## Problem

An O 1s electron of kinetic energy $E$ leaves a free H$_2$O molecule in a process vapour at temperature $T$. Find how the recoil energy divides, the thermal width of the line, and the limits and crossovers of both.

**Premises.** The momentum transfer is sudden and goes to the oxygen atom. Before it, the atoms sit at their equilibrium positions, at rest relative to the centre of mass. Changes of the interatomic forces are left out, and molecular orientations are uniformly distributed relative to the transfer. Nuclear motion is classical. Detection is perpendicular to the photon beam.

**Notation.** $m$ is the electron mass, $M=m_O+2m_H$, $s=m_O/M$, $B$ is the binding energy, $\theta$ the bond angle and $\tau=\tan^2(\theta/2)$. The atom receives $\mathbf q=\hbar\mathbf k-\mathbf p$, with $\mathbf p$ the electron momentum and $\hbar\mathbf k$ the photon momentum.

## (a) Dimensional analysis

An energy built from $q$ and masses has the form $(q^2/2M)\,\phi(s,\theta)$. For a molecule of initial velocity $\mathbf V$, the translational energy changes by

$$\frac{(M\mathbf V+\mathbf q)^2}{2M}-\frac{MV^2}{2}=\frac{q^2}{2M}+\mathbf q\cdot\mathbf V .$$

The second term is linear in $q$, so its thermal width must be $W=Cq\sqrt{k_BT/M}$. The velocity component along $\mathbf q$ is Gaussian with variance $k_BT/M$, hence $C=2\sqrt{2\ln2}$ for the full width at half maximum (FWHM). With $q^2\simeq 2mE$,

$$E_{tr}=\frac{m}{M}E,\qquad W=4\sqrt{\ln2\;E\,k_BT\,\frac mM}.$$

## (b) Mass ratio

In the frame where the molecule is initially at rest, the struck atom gains $q^2/2m_O$ in total, so internal motion takes

$$E_{int}=\frac{q^2}{2}\left(\frac1{m_O}-\frac1M\right),\qquad \frac{E_{int}}{E_{tr}}=\frac{1-s}{s}.$$

- Light partners, $s\to1$: the ratio is $(1-s)+(1-s)^2+\dots$
- Heavy partners, $s\to0$: the ratio is $1/s-1$.
- Crossover: $s=1/2$. Here $s=$ 0.888, on the translational side.

## (c) Rotation against vibration

Let the hydrogens lie a height $h$ below the oxygen along the symmetry axis, at $\pm w$ sideways, so $\tau=w^2/h^2$. The oxygen is $d=2m_Hh/M$ from the centre of mass. Each component of $\mathbf q$ carries on average one third of $q^2$.

- **Along the axis:** there is no angular momentum, so $E_{int}$ is all vibration.
- **Out of plane:** the moment of inertia is $I_1=(2m_Hm_O/M)h^2$. Since $d^2/I_1=1/m_O-1/M$, it is all rotation.
- **In plane, sideways:** $I_2=I_1+2m_Hw^2$, so the rotational fraction is $f=I_1/I_2=s/(s+\tau)$.

$$\frac{E_{rot}}{E_{int}}=\frac{1+f}{3},\qquad \frac{E_{vib}}{E_{int}}=\frac{2-f}{3}.$$

**Small $\tau$:** $f\simeq1-\tau/s$. At $\tau=0$ the hydrogens act as one partner, which gives the diatomic split: $2/3$ rotation, $1/3$ vibration.

**Large $\tau$:** $f\simeq s/\tau$, and the rotational share tends to $1/3$. In a strictly linear molecule $d=0$ and rotation takes nothing: as $I_1\to0$, the out-of-plane rotation has become bending.

**Crossover:** $f=1/2$ at $\tau=s$, or $\theta=$ 86.6°. For an assumed angle of 105°, $f=$ 0.343, and the shares are 0.448 rotation and 0.552 vibration.

## (d) Electron energy

Perpendicular detection gives $q^2=p^2+(\hbar k)^2$. With relativistic $p$ and $\hbar\omega\simeq E+B$,

$$q^2=2mE(1+\delta),\qquad \delta=\frac{E}{2mc^2}+\frac{(E+B)^2}{2mc^2E}.$$

For $\delta\ll1$, recoil energies gain the factor $1+\delta$ and $W$ gains $1+\delta/2$.

**Low $E$:** the photon momentum takes over. For $B\ll mc^2$, $p=\hbar k$ at $E_{low}\simeq B^2/(2mc^2)$. Below it, $q^2\simeq(B/c)^2(1+E/E_{low})$. An assumed $B=$ 540 eV gives $E_{low}=$ 0.285 eV.

**Width against translational recoil:** $W\propto\sqrt E$ and $E_{tr}\propto E$ meet at

$$E_\times=16\ln2\;k_BT\,\frac Mm .$$

At 300 K this is 9.42 keV; the leading correction $E_\times[1-\delta(E_\times)]$ lowers it to 9.23 keV. At fixed $E=$ 1000 eV, the same crossover lies at $T_\times=mE/(16\ln2\,k_BM)=$ 31.9 K, with $W$ larger above it.

## (e) Instrument width

Let the analyser response be Gaussian with an assumed FWHM $G=$ 50 meV. Counting the analyser and thermal translational widths alone, the combined width is $\sqrt{G^2+W^2}$:

- $W\ll G$: $G+W^2/(2G)$, an excess linear in $E$ and $T$.
- $W\gg G$: $W+G^2/(2W)$.
- Crossover $W=G$: $E_G=G^2M/(16\ln2\,m\,k_BT)=$ 286 eV.

## (f) Numbers at 300 K

Energies and widths use $q^2=2mE$; the last column gives the omitted $\delta$.

| $E$ (eV) | $E_{tr}$ (meV) | $E_{rot}$ (meV) | $E_{vib}$ (meV) | $W$ (meV) | $\delta$ (%) |
|---|---|---|---|---|---|
| 100 | 3.05 | 0.172 | 0.212 | 29.5 | 0.41 |
| 1000 | 30.5 | 1.72 | 2.12 | 93.4 | 0.33 |
| 5000 | 152 | 8.59 | 10.6 | 209 | 1.1 |

The rotational and vibrational entries belong to the model with the assumed angle, and $\delta$ to the assumed $B$. In all three rows $W$ exceeds $E_{tr}$, as $E<E_\times$ requires.

The translational recoil energy $E_{tr}$ climbs more steeply than the thermal width $W$ and overtakes it at $E_\times$. Both are plotted against $E$ with $q^2=2mE$ at $T=$ 300 K, together with the combined width $\sqrt{G^2+W^2}$ for $G=$ 50 meV. The combined width stays close to $G$ well below $E_G$ and approaches $W$ well above it.

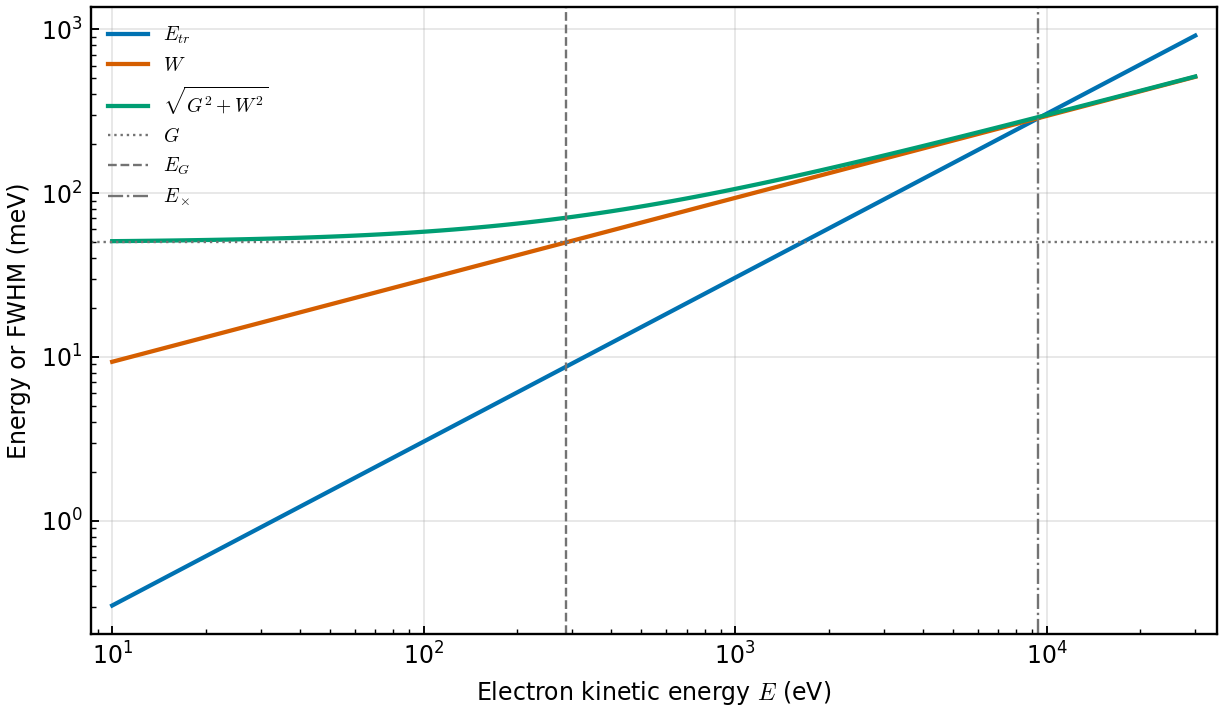

